The oxide-capacitance ceiling on measured trap loss

Student: I measure the conductance of a silicon gate stack, divide by the angular frequency and read off the peak. Twice the traps should give twice the peak. Why do you say there is a ceiling?

Lecturer: Because you apply the voltage to the gate, and the traps respond to the voltage at the interface. Let me state the premises, and then you can attack each step.

1. The substrate is uniformly doped n-type Si with donor density N_D, in depletion. The bands bend upward by qφ at the interface, where q > 0 is the elementary charge. The space charge is that of ionised donors over a width W, and this width follows the signal without lag.
2. The interface plane holds N_t traps per area at one energy level. They exchange electrons with the conduction band alone.
3. The electrons at the surface stay in equilibrium with the bulk and obey Boltzmann statistics.
4. The oxide is lossless, passes no current and has capacitance C_ox. Series resistance is zero.
5. The signal is small and varies as exp(iωt). All capacitances, charges and conductances are per area.

Voltage amplitudes are taken relative to the neutral bulk: v_g at the gate and v at the interface.

Student: You already said "traps respond". Textbook circuits put a resistor and a capacitor there. Where do those come from?

Lecturer: From the rate equation. Let f be the fraction of traps that hold an electron, n the electron density at the surface, c the capture coefficient and e the emission rate:

df/dt = c n (1 − f) − e f.

In the steady state f = f₀ and n = n₀, so e = c n₀(1 − f₀)/f₀. Therefore c n₀ + e = c n₀/f₀. Call this rate 1/τ.

Now add the signal. By premise 3 the surface density changes by δn = n₀ qv/(kT). To first order,

iω δf = c(1 − f₀) δn − (c n₀ + e) δf.

The driving term is c n₀(1 − f₀) qv/(kT) = (f₀/τ)(1 − f₀) qv/(kT). Solving for δf gives

δf = f₀(1 − f₀) (qv/kT) / (1 + iωτ).

The trapped charge changes by −qN_t δf. Its negative, divided by v, is

C_it/(1 + iωτ), with C_it = q²N_t f₀(1 − f₀)/(kT).

That is the response of a capacitor C_it in series with a resistor τ/C_it. There is one time constant, τ = f₀/(c n₀), and it doesn't depend on N_t.

Student: And the depletion layer?

Lecturer: Its charge is +qN_D W = √(2ε_s qN_D φ), where ε_s is the permittivity of Si. A positive v lowers φ by v, so the charge changes by −v √(ε_s qN_D/(2φ)). With W = √(2ε_s φ/(qN_D)) this is −(ε_s/W)v, which defines C_D = ε_s/W.

Both charges sit behind the same v, so they add. Their negative sum is Kv, with the complex capacitance

K = C_D + C_it/(1 + iωτ).

Student: Fine, two branches in parallel. Now bring in the gate.

Lecturer: The field vanishes in the neutral bulk and inside the gate metal. By Gauss's law the change of gate charge, σ_g, balances the change behind the oxide. The oxide also fixes it through its voltage drop:

σ_g = C_ox(v_g − v) = Kv.

Hence v = v_g C_ox/(C_ox + K), and the capacitance seen from the gate is

K_m = σ_g/v_g = C_ox K/(C_ox + K) = C_ox − C_ox²/(C_ox + K).

The gate current is iωσ_g, so the measured admittance is G_m + iωC_m = iωK_m. Its real part gives G_m/ω = −Im K_m.

Student: Please don't skip the imaginary part. That's where factors get lost.

Lecturer: Agreed. Write x = ωτ, A = C_ox + C_D and B = A + C_it. Then

C_ox + K = A + C_it/(1 + ix) = (B + iAx)/(1 + ix).

Its reciprocal is (1 + ix)/(B + iAx) = (1 + ix)(B − iAx)/(B² + A²x²). The imaginary part of the numerator is Bx − Ax = C_it x. So

G_m/ω = C_ox² C_it x/(B² + A²x²).

Student: To find the peak you differentiate?

Lecturer: Completing a square is enough, and it proves that the peak is global. Divide numerator and denominator by x > 0. The denominator becomes

B²/x + A²x = (B/√x − A√x)² + 2AB ≥ 2AB,

with equality at x = B/A. The peak value P therefore is

P = C_ox² C_it / [2(C_ox + C_D)(C_ox + C_D + C_it)],

and it lies at ωτ = 1 + C_it/(C_ox + C_D).

Student: C_it is in the numerator. I'll just add traps until P is as large as I like.

Lecturer: It is in the denominator too. Separate the factors:

P = (C_ox/2) · [C_ox/(C_ox + C_D)] · [C_it/(C_ox + C_D + C_it)].

For C_D > 0 and finite C_it, each bracket is below 1. The last one rises with C_it and tends to 1. Thus

P < C_ox²/[2(C_ox + C_D)] < C_ox/2.

The middle expression is the ceiling for a given depletion capacitance. The right-hand one holds for every depletion capacitance. When C_D/C_ox tends to zero the two merge, so no smaller multiple of C_ox could serve as the general bound.

Student: But the loss in the traps themselves has no such limit. Without the oxide I would get −Im K = C_it x/(1 + x²), which peaks at C_it/2. Where does the rest go?

Lecturer: Take the imaginary part of K_m in another way:

G_m/ω = |C_ox/(C_ox + K)|² · (−Im K) = |v/v_g|² · C_it x/(1 + x²).

More traps make K larger, and a larger K pulls down the interface voltage v. The loss goes with the square of that voltage. Stay at ωτ = 1, for instance. There the measured loss is C_ox² C_it/(B² + A²), and it tends to zero as C_it grows without limit. To follow the peak you must raise the frequency in proportion to B/A, and even then you approach the ceiling from below.

Student: Then I'll cheat. I'll use many trap levels with different time constants, so that their losses add up.

Lecturer: Let each level j obey the same rate equation, with its own C_j and x_j = ωτ_j. Then K = a − ib, where

a = C_D + Σ C_j/(1 + x_j²) ≥ C_D and b = Σ C_j x_j/(1 + x_j²) > 0.

The measured loss is C_ox² b/(s² + b²), with s = C_ox + a. Now

1/(2s) − b/(s² + b²) = (s − b)²/[2s(s² + b²)] ≥ 0.

So G_m/ω ≤ C_ox²/[2(C_ox + a)] ≤ C_ox²/[2(C_ox + C_D)]. Your extra levels meet the same ceiling.

Student: Suppose I accept that. With a single level I can still solve for C_it, so nothing is lost.

Lecturer: You can solve for it. Multiply out 2AP(A + C_it) = C_ox² C_it and collect C_it:

C_it = 2A²P/(C_ox² − 2AP).

The denominator vanishes at the ceiling. To see what this does to a reading error, take the logarithmic derivative of P at fixed C_ox and C_D:

d ln P/d ln C_it = 1 − C_it/B = A/B.

A small relative error in P thus becomes an error B/A times as large in C_it. The factor B/A is also the value of ωτ at the peak.

Student: Give me numbers, in strong depletion and with light doping.

Lecturer: Take T = 300 K, N_D = 10¹⁵ cm⁻³ and φ = 0.5 V. The static dielectric constant of Si is 11.7 at 300 K (compiled value, Ioffe Institute). The gate dielectric is a model layer, 10 nm thick, with an assumed relative permittivity of 20. The level is half filled, f₀ = 1/2, so C_it = q²N_t/(4kT). I compare two assumed trap densities, 10¹² cm⁻² and 10¹³ cm⁻², and adjust the gate bias so that φ is the same for both.

First the capacitances that don't depend on the traps:

W = 804 nm
C_D = ε_s/W = 0.0129 µF/cm²
C_ox = 1.77 µF/cm²

Here C_D is less than a hundredth of C_ox. The ceiling C_ox²/[2(C_ox + C_D)] is 0.879 µF/cm², and C_ox/2 is 0.885 µF/cm².

For the lower trap density:

C_it = 1.55 µF/cm²
P = 0.409 µF/cm², or 46.5% of the ceiling
B/A = 1.87

For the higher trap density:

C_it = 15.5 µF/cm²
P = 0.788 µF/cm², or 89.7% of the ceiling
B/A = 9.69

Student: Ten times the traps, and the peak doesn't even double.

Lecturer: In this model it grows by a factor of 1.93. And at the higher density, a small relative error in the peak is multiplied by 9.69 when you convert it to C_it.

With the oxide, the peak P levels off below the ceiling as N_t grows, whereas without the oxide the peak C_it/2 keeps rising in proportion to N_t. Both are plotted against N_t on logarithmic axes for the same gate stack, with T = 300 K, N_D = 10¹⁵ cm⁻³, φ = 0.5 V and f₀ = 1/2 held fixed. At low trap densities the two curves nearly coincide.

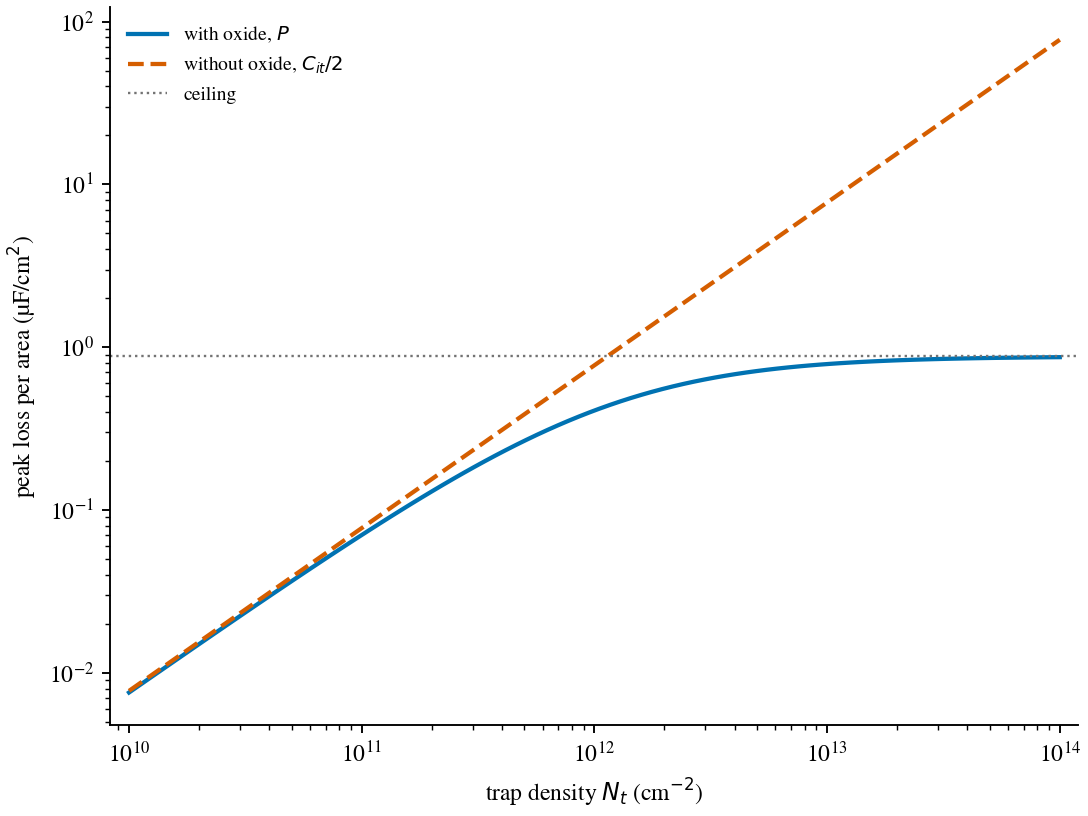

